# Which tie line: Sn–Sb₂Te₃ or SnTe–Sb?

## Premises and claim

I fix temperature $T$ and pressure $p$ and consider four phases A, B, C, D of fixed composition in a ternary system. The composition vector $\boldsymbol\nu_K$ lists the atoms of each element in one formula unit of phase $K$, and $N_K$ is their sum. $G_K$ is the Gibbs energy per formula unit. I leave out interface and strain energy, so a state with $n_K$ formula units of each phase has

$$G=\sum_K n_K G_K,\qquad n_K\ge 0 .$$

Equilibrium is the state of lowest $G$ for given amounts of the elements. A tie line A–B is stable if mixtures of A and B are equilibrium states.

In the composition triangle, phase $K$ sits at the point $\mathbf x_K=\boldsymbol\nu_K/N_K$. I take the segments A–B and C–D to cross at a point inside both, with the four points not all on one line. The crossing supplies a balanced reaction

$$a\,\mathrm A+b\,\mathrm B= c\,\mathrm C+d\,\mathrm D,\qquad \Delta G=cG_C+dG_D-aG_A-bG_B ,$$

with positive $a,b,c,d$. The claim, for these four phases, has three parts:

- If $\Delta G<0$, C–D is the stable tie line, and no equilibrium state contains both A and B.
- If $\Delta G>0$, A–B is the stable tie line, and no equilibrium state contains both C and D.
- If $\Delta G=0$, the two mixtures have equal Gibbs energy at the crossing composition, and neither is preferred.

If more phases are admitted, a negative $\Delta G$ still rules out A–B, because the state that undercuts it is still available. C–D must then also be tested against the added phases. I do this for one such phase below.

## The geometry both routes need

At the crossing point $\mathbf x^*$, let $\varphi_K$ be the fraction of all atoms that sits in phase $K$. The lever rule on the two segments gives

$$\mathbf x^*=\varphi_A\mathbf x_A+\varphi_B\mathbf x_B=\varphi_C\mathbf x_C+\varphi_D\mathbf x_D ,$$

where all four fractions are positive and each pair sums to one. For a sample of $N$ atoms I set $a=N\varphi_A/N_A$, and likewise for $b$, $c$, $d$. Multiplying the equation by $N$ then gives the element balance

$$a\boldsymbol\nu_A+b\boldsymbol\nu_B=c\boldsymbol\nu_C+d\boldsymbol\nu_D .$$

This balance is unique up to a common factor. To see why, suppose three of the points were collinear. Two of them would form one of the pairs, so their line would contain $\mathbf x^*$. The third point and $\mathbf x^*$ are distinct, so that same line would also contain the partner of the third point. All four points would be collinear, against the premise. Hence any three of the vectors $\boldsymbol\nu_K$ are linearly independent, and four vectors in three dimensions with this property obey one linear relation.

For the reaction

$$\mathrm{3\,Sn+Sb_2Te_3=3\,SnTe+2\,Sb}$$

I take A = Sn, B = Sb₂Te₃, C = SnTe and D = Sb. In the order (Sn, Sb, Te) the vectors are

$$\boldsymbol\nu_A=(1,0,0),\quad \boldsymbol\nu_B=(0,2,3),\quad \boldsymbol\nu_C=(1,0,1),\quad \boldsymbol\nu_D=(0,1,0).$$

Each side of the reaction holds 3 Sn, 2 Sb and 3 Te, which is 8 atoms. The crossing composition is therefore $(3/8,\,1/4,\,3/8)$. On the first segment, 3/8 of the atoms are in Sn and 5/8 in Sb₂Te₃. On the second, 3/4 are in SnTe and 1/4 in Sb. All four fractions are positive, so the segments do cross inside both.

## First derivation: follow the reaction extent

I work with the amounts of the phases and ask which way $G$ falls.

**Step 1: one free variable.** Two states with the same element totals differ by a solution of the element balance. That solution is unique up to a factor, so every state reachable from amounts $n_K^0$ has the form

$$n_A=n_A^0-a\xi,\quad n_B=n_B^0-b\xi,\quad n_C=n_C^0+c\xi,\quad n_D=n_D^0+d\xi .$$

The extent $\xi$ is limited by the condition that no amount is negative:

$$-\min\!\left(\frac{n_C^0}{c},\frac{n_D^0}{d}\right)\le\xi\le\min\!\left(\frac{n_A^0}{a},\frac{n_B^0}{b}\right).$$

**Step 2: the energy is linear.** Inserting the amounts into $G$ gives

$$G(\xi)=G(0)+\xi\,\Delta G .$$

The slope is the same for every starting state.

**Step 3: the crossing composition.** I start with $a$ units of A and $b$ units of B. Then $\xi$ runs from 0, the pure A–B mixture, to 1, the pure C–D mixture. Per atom, the two mixtures have

$$g_{AB}=\frac{aG_A+bG_B}{N},\qquad g_{CD}=\frac{cG_C+dG_D}{N},\qquad g_{CD}-g_{AB}=\frac{\Delta G}{N}.$$

The mixture with the lower Gibbs energy is thus selected by the sign of $\Delta G$. A state between the endpoints has an energy between theirs, so a mixture of all four phases cannot undercut the better endpoint.

**Step 4: the rest of the tie line.** Let $\Delta G<0$. For any element totals that the four phases can supply, $G$ is lowest at the upper limit of $\xi$. There A or B has been used up, so no equilibrium state contains both. Conversely, a mixture of C and D contains neither A nor B. Its $\xi$ cannot increase, so it is already at the upper limit and is the unique minimum. This holds at every point of the segment C–D. For $\Delta G>0$ the same argument runs at the lower limit, with the pairs exchanged. For $\Delta G=0$, $G$ does not depend on $\xi$. The claim is proved.

**Applied to the reaction.** I measure Gibbs energies from the pure solid elements at the same $T$ and $p$, so $G_{\mathrm{Sn}}=G_{\mathrm{Sb}}=0$. I write $g_1$ for the formation Gibbs energy of one SnTe unit and $g_2$ for that of one Sb₂Te₃ unit. Then

$$\Delta G=3g_1-g_2,\qquad g_{CD}-g_{AB}=\frac{3g_1-g_2}{8}.$$

SnTe–Sb is selected when

$$g_1<\frac{g_2}{3}.$$

Both sides are formation Gibbs energies per Te atom. Sn and Sb occur here either as the element or as the telluride, so the comparison reduces to which telluride binds a Te atom with the lower Gibbs energy.

## Second derivation: look for element potentials

Now I do not follow a reaction. I assign each element a potential and ask whether a set of potentials exists under which a given pair of phases can coexist while no other phase is favoured.

**Step 1: the excess of a phase.** Let $\boldsymbol\mu$ hold one potential per atom for each element. I define

$$e_K=G_K-\boldsymbol\mu\cdot\boldsymbol\nu_K .$$

This is the cost of making one formula unit of $K$ from atoms taken at the potentials $\boldsymbol\mu$. A state with element totals $\mathbf m=\sum_K n_K\boldsymbol\nu_K$ then has

$$G=\boldsymbol\mu\cdot\mathbf m+\sum_K n_K e_K .$$

If all $e_K\ge0$, no state with these totals lies below $\boldsymbol\mu\cdot\mathbf m$. A state made of phases with $e_K=0$ reaches this bound and is an equilibrium state.

**Step 2: an identity for all potentials.** Taking the combination of excesses that matches the reaction, I find that $\boldsymbol\mu$ cancels through the element balance:

$$ce_C+de_D-ae_A-be_B=\Delta G .$$

**Step 3: the condition for C–D.** Setting $e_C=e_D=0$ leaves

$$ae_A+be_B=-\Delta G .$$

If $\Delta G>0$, at least one of $e_A$ and $e_B$ is negative, and no suitable potentials exist. If $\Delta G<0$, I can build them. The vectors $\boldsymbol\nu_A,\boldsymbol\nu_C,\boldsymbol\nu_D$ are independent, so I may prescribe $e_A$ freely along with $e_C=e_D=0$. With a parameter $t$ between 0 and 1 I choose

$$e_A=-\frac{t\,\Delta G}{a},\qquad e_B=-\frac{(1-t)\,\Delta G}{b}.$$

The second value follows from the first. For $0<t<1$ both are positive. Every C–D mixture then reaches the bound of Step 1, and any state containing A or B lies above it. C–D is a stable tie line along its whole length.

**Step 4: the loser is excluded.** I keep $\Delta G<0$. The crossing diagonals make the four points the corners of a convex quadrilateral, and C–D divides it into the triangles ACD and BCD.

- In ACD I take $t=0$. Then A, C and D have zero excess, and a mixture of them reaches the bound. A state containing B lies above it by $n_Be_B>0$.
- In BCD I take $t=1$. Then B, C and D have zero excess. A state containing A lies above the bound by $n_Ae_A>0$.

A state that contains both A and B is therefore not an equilibrium state in either triangle. Exchanging the pairs proves the case $\Delta G>0$. For $\Delta G=0$, prescribing $e_A=e_C=e_D=0$ makes $e_B=0$ as well. Both mixtures at the crossing composition then reach the same bound. The claim is proved again.

**Applied to the reaction.** For SnTe and Sb to coexist, zero excess requires

$$\mu_{\mathrm{Sb}}=0,\qquad \mu_{\mathrm{Sn}}=g_1-\mu_{\mathrm{Te}} .$$

Sn has nonnegative excess if $\mu_{\mathrm{Sn}}\le0$, which means $\mu_{\mathrm{Te}}\ge g_1$. Sb₂Te₃ has nonnegative excess if $3\mu_{\mathrm{Te}}\le g_2$. Together,

$$g_1\le\mu_{\mathrm{Te}}\le\frac{g_2}{3},\qquad \text{width}=\frac{g_2}{3}-g_1=-\frac{\Delta G}{3}.$$

The tie line appears as a window of Te potential. At the lower edge Sn joins the pair, and at the upper edge Sb₂Te₃ does.

For the rival pair, $\mu_{\mathrm{Sn}}=0$ and $2\mu_{\mathrm{Sb}}+3\mu_{\mathrm{Te}}=g_2$. Nonnegative excess of SnTe and Sb then demands

$$\frac{g_2}{3}\le\mu_{\mathrm{Te}}\le g_1 ,$$

a window of width $+\Delta G/3$. One window opens where the other closes.

## A worked model

I now put numbers into a model with this stoichiometry. The formation Gibbs energies are assumed parameters, so the results belong to the model. At the chosen $T$ and $p$, SnTe lies an assumed 0.65 eV per formula unit below its elements, and Sb₂Te₃ an assumed 0.6 eV per formula unit below its own.

| Quantity in the model | Value |
|---|---|
| $g_1$, per Te atom in SnTe | −0.650 eV |
| $g_2/3$, per Te atom in Sb₂Te₃ | −0.200 eV |
| $G$ of 3 Sn + Sb₂Te₃ | −0.600 eV |
| $G$ of 3 SnTe + 2 Sb | −1.95 eV |
| $\Delta G$ of the reaction as written | −1.35 eV |
| $g_{CD}-g_{AB}$ at the crossing | −169 meV per atom |
| Width of the Te window | 0.450 eV |

$\Delta G$ is negative, so the model selects SnTe–Sb. With $g_2$ held fixed, $g_1$ would have to rise by more than the window width before the choice reversed.

**A tin layer on a telluride film.** Let the starting amounts be 2 Sn for each Sb₂Te₃ unit. The upper limit of the extent is $\min(2/3,1)=2/3$, so Sn runs out first. The equilibrium state is

$$\mathrm{2\,SnTe+\tfrac43\,Sb+\tfrac13\,Sb_2Te_3}.$$

Its Gibbs energy is lower than that of the starting state by 0.900 eV per initial Sb₂Te₃ unit. The composition lies in the triangle SnTe–Sb–Sb₂Te₃, and the Te potential there is the upper edge of the window, −0.200 eV.

**Adding elemental Te.** Its excess is $-\mu_{\mathrm{Te}}$. Throughout the window $\mu_{\mathrm{Te}}\le g_2/3<0$, so this excess is positive and elemental Te does not break the tie line.

**Adding a phase SnSb.** I give the model a further phase of composition SnSb, with formation Gibbs energy $g_3<0$ per formula unit. Nonnegative excess requires $\mu_{\mathrm{Sn}}+\mu_{\mathrm{Sb}}\le g_3$. On the SnTe–Sb tie line this becomes $\mu_{\mathrm{Te}}\ge g_1-g_3$, which raises the lower edge. The remaining width is

$$\frac{g_2}{3}-g_1+g_3=\frac{\Delta G'}{3},$$

where $\Delta G'=3g_3+g_2-3g_1$ belongs to the reaction

$$\mathrm{3\,SnTe+5\,Sb=3\,SnSb+Sb_2Te_3}.$$

If $\Delta G'>0$, a window remains and SnTe–Sb stays stable. If $\Delta G'<0$, this reaction lowers the Gibbs energy of every SnTe–Sb mixture, and the tie line is lost even though $\Delta G<0$. With SnSb an assumed 0.1 eV below its elements, the remaining width is 0.350 eV, and the tie line survives in the model.

Step 3 of the second derivation, which sets the excesses of the coexisting pair to zero, is plotted here for SnTe and Sb: the curves are the excesses of the competing phases against $\mu_{\mathrm{Te}}$, with $g_1$, $g_2$ and $g_3$ held at −0.650 eV, −0.600 eV and −0.100 eV. All three are nonnegative only between −0.550 eV, where SnSb reaches zero excess, and −0.200 eV, where Sb₂Te₃ does. Without SnSb the window would extend down to the zero of the Sn line at −0.650 eV.

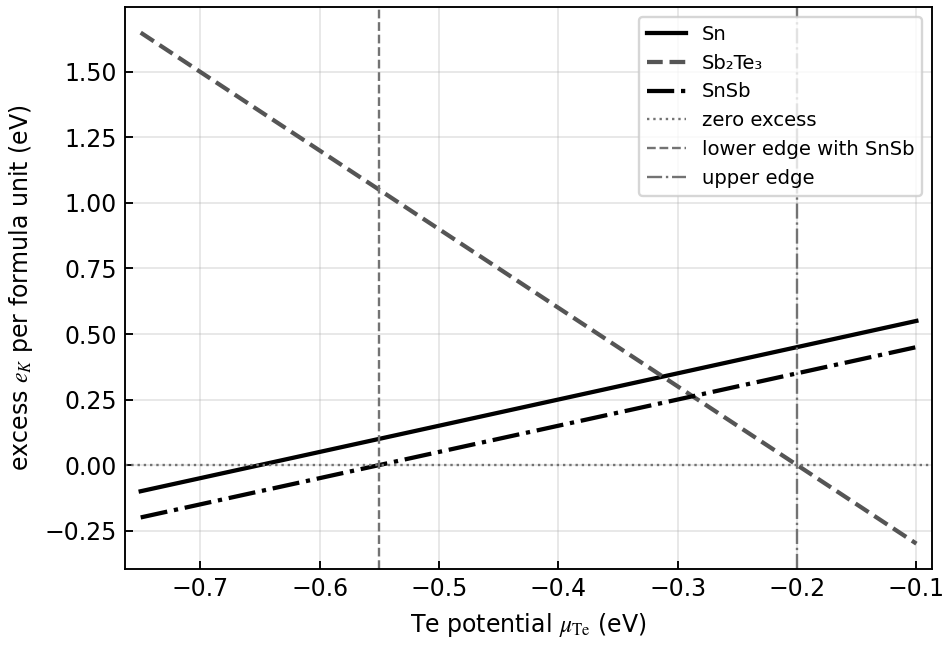

## What each route assumes

Both routes assume:

- fixed $T$ and $p$, and equilibrium as the lowest $G$ at given element totals;
- phases of fixed composition, each with one value of $G_K$;
- additive Gibbs energies, without interface or strain terms;
- segments that cross inside both, with the four points not all on one line;
- a stated list of competing phases.

**The reaction-extent route** also uses the fact that four phases and three conserved elements leave one free variable. Its conclusion comes from the constant slope of $G(\xi)$ and from the limits set by nonnegative amounts. With a fifth phase there is more than one independent extent, and the one-variable argument no longer covers all states.

**The potential route** needs no path from one mixture to the other. It uses the independence of three composition vectors to construct the potentials, and the lower bound $\boldsymbol\mu\cdot\mathbf m$ to prove stability. A further phase adds one inequality to the same list, as SnSb did. The potentials serve as a means of proof, so the route does not require a reservoir that exchanges atoms with the sample.